# Residual nonuniformity after flow reversal

## Statement

Polysilicon grows in a tube furnace on a load that fills the deposition zone $0\le x\le L$. The precursor gas can be fed from either end. With feed at $x=0$, the growth rate (film thickness per unit time) is

$$G_{\mathrm f}(x)=G_0\,e^{-x/\ell},$$

where $G_0$ is the growth rate at the feed end and $\ell>0$ is the depletion length. With feed at $x=L$ under the same conditions, the profile is the mirror image of this one. One cycle consists of a forward period of duration $\tau$ and a reverse period of the same duration. The cycle-mean growth rate $G(x)$ is the thickness deposited in one cycle divided by $2\tau$.

**Result.** The cycle-mean growth rate is

$$\boxed{G(x)=G_0\,e^{-L/(2\ell)}\cosh\frac{x-L/2}{\ell}}$$

and the ratio of its value at either end to its value at the centre is

$$\boxed{\frac{G(0)}{G(L/2)}=\frac{G(L)}{G(L/2)}=\cosh\frac{L}{2\ell}.}$$

The abbreviation $p=L/(2\ell)$ is used below. Let the half-range nonuniformity of a profile be

$$U=\frac{G_{\max}-G_{\min}}{G_{\max}+G_{\min}}.$$

Three consequences follow, with proofs in the last section:

1. Reversal changes $U$ from $\tanh p$ to $\tanh^2(p/2)$, which is smaller for every $p>0$.
2. The growth rate averaged over the zone is the same with and without reversal, namely $G_0(\ell/L)(1-e^{-L/\ell})$.
3. An end-to-centre ratio of at most $1+\varepsilon$ requires $L\le 2\ell\,\operatorname{arcosh}(1+\varepsilon)$.

## Numbers for a model furnace

Take a zone of length $L=$ 1 m and periods of $\tau=$ 600 s. The furnace is a model with four assumed parameters:

- volumetric gas flow at furnace conditions, $Q=$ 0.04 m³/s;
- first-order surface rate constant, $k=$ 0.003 m/s;
- deposition area per unit length of tube, $s=$ 8 m²/m;
- growth rate at the feed end, $G_0=$ 0.2 nm/s.

The second derivation below gives $\ell=Q/(ks)$. Here $\ell=$ 1.67 m and $L/\ell=$ 0.600. The growth rates, in nm/s, are as follows.

| $x/L$ | Forward feed | Reverse feed | Cycle mean |
|---|---|---|---|
| 0 | 0.200 | 0.110 | 0.155 |
| 1/4 | 0.172 | 0.128 | 0.150 |
| 1/2 | 0.148 | 0.148 | 0.148 |
| 3/4 | 0.128 | 0.172 | 0.150 |
| 1 | 0.110 | 0.200 | 0.155 |

One cycle deposits 185.9 nm at the ends and 177.8 nm at the centre. The end-to-centre ratio is 1.045. Under one-way feed, the ratio of the largest to the smallest growth rate is $e^{L/\ell}=$ 1.822. The half-range nonuniformity falls from 0.291 to 0.0222.

## First derivation: superposition of mirrored profiles

This route takes the one-way exponential as its starting point and adds thicknesses.

**Reverse profile.** With feed at $x=L$, a point at coordinate $x$ lies a distance $L-x$ downstream of the feed. Replacing the downstream distance $x$ in $G_{\mathrm f}$ by $L-x$ gives

$$G_{\mathrm r}(x)=G_0\,e^{-(L-x)/\ell}.$$

**Thickness per cycle.** The forward period deposits $\tau G_{\mathrm f}(x)$ and the reverse period deposits $\tau G_{\mathrm r}(x)$. Division of their sum by $2\tau$ gives

$$G(x)=\frac{G_0}{2}\left[e^{-x/\ell}+e^{-(L-x)/\ell}\right].$$

**Common factor.** Measure position from the centre with $\xi=(x-L/2)/\ell$. The exponents become

$$-\frac{x}{\ell}=-\frac{L}{2\ell}-\xi,\qquad -\frac{L-x}{\ell}=-\frac{L}{2\ell}+\xi.$$

Both terms contain the factor $e^{-L/(2\ell)}$, so

$$G(x)=G_0\,e^{-L/(2\ell)}\,\frac{e^{-\xi}+e^{\xi}}{2}=G_0\,e^{-L/(2\ell)}\cosh\xi .$$

This is the stated profile.

**Extremes.** The derivative is

$$\frac{dG}{dx}=\frac{G_0}{\ell}\,e^{-L/(2\ell)}\sinh\xi .$$

It is negative for $x<L/2$, zero at $x=L/2$ and positive for $x>L/2$. The minimum is therefore at the centre, where $\xi=0$ and $G=G_0e^{-L/(2\ell)}$. The maxima are at the two ends, where $\xi=\mp L/(2\ell)$. Since $\cosh$ is even, both ends have the same growth rate, and division by the central value gives the ratio $\cosh[L/(2\ell)]$. $\blacksquare$

## Second derivation: a boundary-value problem for the cycle mean

This route starts from the precursor balance. It obtains one differential equation for the cycle mean and solves it without first solving for either one-way profile.

**Balances for the two periods.** Let $c_{\mathrm f}(x)$ and $c_{\mathrm r}(x)$ be the steady precursor concentrations, in molecules per volume, during forward and reverse feed. The gas moves as a plug with volumetric flow $Q$. The surface consumes $kc$ molecules per area and time, and a slice of thickness $dx$ contains the deposition area $s\,dx$.

In the forward period, gas enters the slice at $x$ and leaves at $x+dx$. Inflow minus outflow equals consumption:

$$Q\,[c_{\mathrm f}(x)-c_{\mathrm f}(x+dx)]=ks\,c_{\mathrm f}\,dx .$$

In the reverse period, gas enters at $x+dx$ and leaves at $x$:

$$Q\,[c_{\mathrm r}(x+dx)-c_{\mathrm r}(x)]=ks\,c_{\mathrm r}\,dx .$$

With $\ell=Q/(ks)$, the limit $dx\to0$ gives

$$\ell\,c_{\mathrm f}'=-c_{\mathrm f},\qquad \ell\,c_{\mathrm r}'=c_{\mathrm r}.$$

**Mean and net transport.** Define

$$m=\frac{c_{\mathrm f}+c_{\mathrm r}}{2},\qquad d=\frac{c_{\mathrm f}-c_{\mathrm r}}{2}.$$

Here $m$ is the cycle-mean concentration. The quantity $Qd$ is the cycle-mean precursor flow towards positive $x$, because the forward period contributes $+Qc_{\mathrm f}$ and the reverse period $-Qc_{\mathrm r}$, each for half the time. Half the sum and half the difference of the two balances are

$$\ell\,m'=-d,\qquad \ell\,d'=-m .$$

Differentiating the first relation and inserting the second gives

$$\ell^2m''=m .$$

**Feed conditions.** The feed concentration is $c_0$ at whichever end is open to the supply, so $c_{\mathrm f}(0)=c_0$ and $c_{\mathrm r}(L)=c_0$. Since $c_{\mathrm f}=m+d$, $c_{\mathrm r}=m-d$ and $d=-\ell m'$, these conditions become

$$m(0)-\ell\,m'(0)=c_0,\qquad m(L)+\ell\,m'(L)=c_0 .$$

**Uniqueness.** Let $w$ be the difference of two solutions. Then $\ell^2w''=w$, $w(0)=\ell w'(0)$ and $w(L)=-\ell w'(L)$. Multiplication of the differential equation by $w$ and integration by parts give

$$\int_0^L\left(w^2+\ell^2w'^2\right)dx=\ell^2\,[w\,w']_0^L=-\ell\left[w(L)^2+w(0)^2\right].$$

The left side cannot be negative and the right side cannot be positive. Both vanish, so $w=0$, and the problem has at most one solution.

**Symmetry.** The substitution $x\to L-x$ leaves the differential equation unchanged and exchanges the two feed conditions. If $m(x)$ is a solution, so is $m(L-x)$, and uniqueness makes them equal. The solution is therefore even about the centre, with $m'(L/2)=0$. The solution of $\ell^2m''=m$ with central value $A$ and central slope zero is

$$m(x)=A\cosh\frac{x-L/2}{\ell}.$$

**Amplitude.** At $x=0$ this function has $m(0)=A\cosh p$ and $\ell m'(0)=-A\sinh p$. The feed condition there reads

$$A(\cosh p+\sinh p)=A\,e^{p}=c_0,$$

so $A=c_0e^{-L/(2\ell)}$. The condition at $x=L$ gives the same equation for $A$. The function thus satisfies the whole boundary-value problem and is its solution.

**Growth rate.** Let $\Omega$ be the film volume formed per precursor molecule consumed. The growth rate is $\Omega kc_{\mathrm f}$ in one period and $\Omega kc_{\mathrm r}$ in the other, so the cycle mean is $G=\Omega km$. At an end that is being fed, the growth rate is $G_0=\Omega kc_0$. Hence

$$G(x)=\Omega k\,c_0\,e^{-L/(2\ell)}\cosh\frac{x-L/2}{\ell}=G_0\,e^{-L/(2\ell)}\cosh\frac{x-L/2}{\ell}.$$

Setting $x=0$ or $x=L$ and dividing by the value at $x=L/2$ gives $\cosh[L/(2\ell)]$. The amplitude $A$ cancels from this ratio, which is fixed by the differential equation and the symmetry. $\blacksquare$

## What each route assumes

**First route.** Its premises concern the growth profiles:

- The one-way growth rate is $G_0e^{-x/\ell}$ throughout the zone.
- Reversal produces the mirror image, with the same $G_0$ and the same $\ell$.
- Each profile holds for the whole of its period, and the two periods have equal duration.
- Thicknesses add: the growth rate does not depend on the film already present.

No mechanism for the exponential enters. Any mechanism that meets these premises leads to the same cycle mean.

**Second route.** Its premises concern transport and reaction:

- The concentration is uniform over each cross-section, and precursor moves along the tube by plug flow, without axial diffusion.
- The volumetric flow $Q$ is constant along the zone and equal in both directions.
- Consumption is first order in concentration and takes place at the surface.
- The rate constant $k$ and the area per length $s$ are independent of position and of deposited thickness. The separate wafers are represented by a continuous area.
- Both periods have equal duration, are steady throughout and use the same feed concentration $c_0$.
- The film volume per consumed molecule, $\Omega$, is constant.

The exponential one-way profile is not a premise here. It follows from the forward balance $\ell c_{\mathrm f}'=-c_{\mathrm f}$ with $c_{\mathrm f}(0)=c_0$. The premises of the second route thus imply those of the first and also supply $\ell=Q/(ks)$.

**Role of equal times.** In the first route, equal times give the two exponentials equal weights. In the second, they give the cycle mean its mirror symmetry. If a fraction $\theta$ of the cycle is forward feed, with $0<\theta<1$, the first route gives

$$G_\theta(x)=G_0\left[\theta e^{-x/\ell}+(1-\theta)e^{-(L-x)/\ell}\right].$$

Writing $\delta=\tfrac12\ln[\theta/(1-\theta)]$ turns this into

$$G_\theta(x)=2G_0\sqrt{\theta(1-\theta)}\;e^{-L/(2\ell)}\cosh\left(\frac{x-L/2}{\ell}-\delta\right).$$

The minimum moves to $x=L/2+\ell\delta$, provided that $|\delta|<p$. For $\theta>1/2$ it moves away from $x=0$, which becomes the end with the largest growth rate. The largest-to-smallest ratio is then $\cosh(p+\delta)$. In the model furnace, $\theta=$ 0.55 places the minimum at $x=$ 0.667 m and raises the ratio from 1.045 to 1.081.

## Proofs of the consequences and scale-up

**Nonuniformity.** After reversal, $G_{\max}/G_{\min}=\cosh p$. The half-angle identities $\cosh p-1=2\sinh^2(p/2)$ and $\cosh p+1=2\cosh^2(p/2)$ give

$$U_{\mathrm{rev}}=\frac{\cosh p-1}{\cosh p+1}=\tanh^2\frac p2 .$$

For one-way feed the extremes are $G_0$ and $G_0e^{-2p}$, so

$$U_{\mathrm{one}}=\frac{1-e^{-2p}}{1+e^{-2p}}=\tanh p .$$

For $p>0$, $\tanh(p/2)$ lies between 0 and 1 and is smaller than $\tanh p$. Therefore $\tanh^2(p/2)<\tanh(p/2)<\tanh p$, which proves the first consequence.

One-way feed and feed with reversal are compared here through their half-range nonuniformity $U$, plotted against $L/\ell=2p$, the only parameter on which it depends. From zero, the one-way curve rises linearly and the reversal curve quadratically, so at the model furnace's $L/\ell=$ 0.600 the residual is still small. For long zones the reversal curve also climbs towards one, and the advantage shrinks.

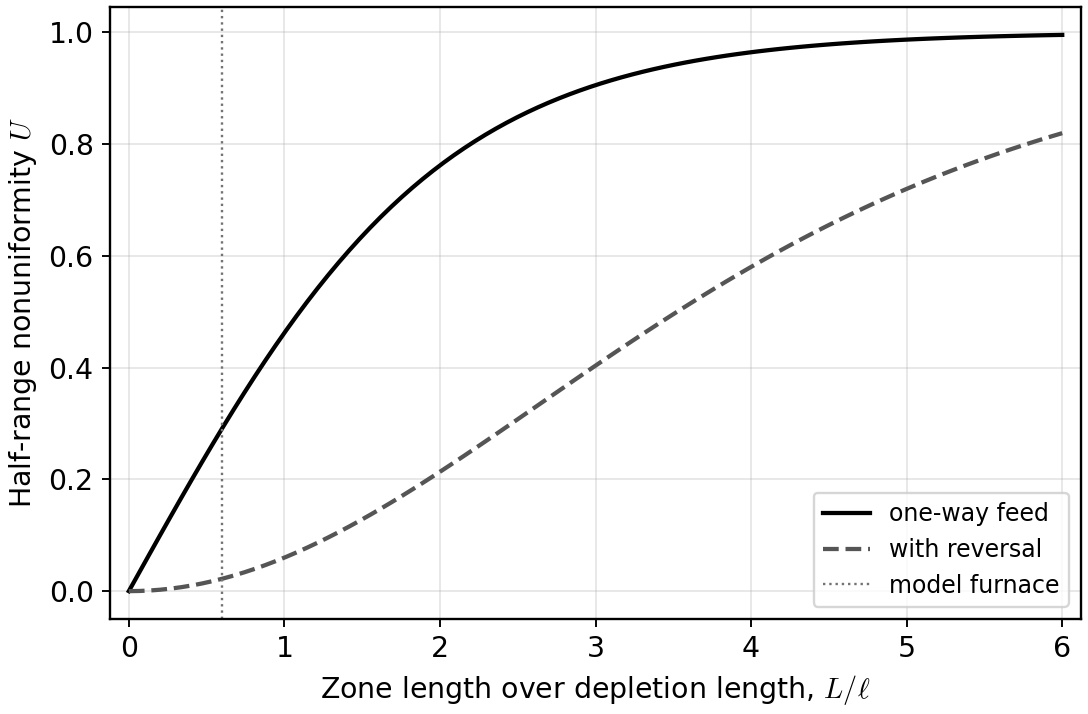

**Zone average.** Integration of the cycle mean gives

$$\frac1L\int_0^L G\,dx=\frac{G_0e^{-p}}{L}\,2\ell\sinh p=\frac{G_0\ell}{L}\left(1-e^{-L/\ell}\right).$$

The integral of $G_0e^{-x/\ell}$, divided by $L$, has the same value. Reversal redistributes the film along the load and leaves its total amount unchanged.

**Permitted length and flow.** Since $\cosh$ increases for positive argument, $\cosh[L/(2\ell)]\le1+\varepsilon$ is equivalent to $L\le2\ell\operatorname{arcosh}(1+\varepsilon)$. Under the second route's premises, with $k$ unchanged by the flow, the smallest flow that meets this tolerance is

$$Q_{\mathrm{rev}}=\frac{ksL}{2\operatorname{arcosh}(1+\varepsilon)}.$$

For one-way feed, the condition $e^{L/\ell}\le1+\varepsilon$ gives

$$Q_{\mathrm{one}}=\frac{ksL}{\ln(1+\varepsilon)}.$$

Since $\operatorname{arcosh}R=\ln(R+\sqrt{R^2-1})>\ln R$ for $R>1$, the flow required with reversal is the smaller one. At fixed $k$, $s$ and $\varepsilon$, both flows are proportional to $L$: doubling the length of the load doubles the required flow.

For $\varepsilon=$ 0.02, the model furnace needs 0.0601 m³/s with reversal and 1.21 m³/s without it. The fraction of the supplied precursor that is deposited is $1-e^{-L/\ell}$. At these two flows it is 0.329 and 0.0196, respectively.

**Effect of more flow at fixed length.** The excess of the end-to-centre ratio over one is $\cosh p-1=2\sinh^2(p/2)$. Doubling $Q$ doubles $\ell$ and halves $p$. From $\sinh(p/2)=2\sinh(p/4)\cosh(p/4)$,

$$\frac{\cosh p-1}{\cosh(p/2)-1}=4\cosh^2\frac p4>4 .$$

Doubling the flow therefore reduces the excess by more than a factor of four. As $L/\ell\to0$, the excess approaches $L^2/(8\ell^2)$, whereas the corresponding one-way excess $e^{L/\ell}-1$ approaches $L/\ell$. Reversal cancels the term linear in $L/\ell$ and leaves a quadratic residual.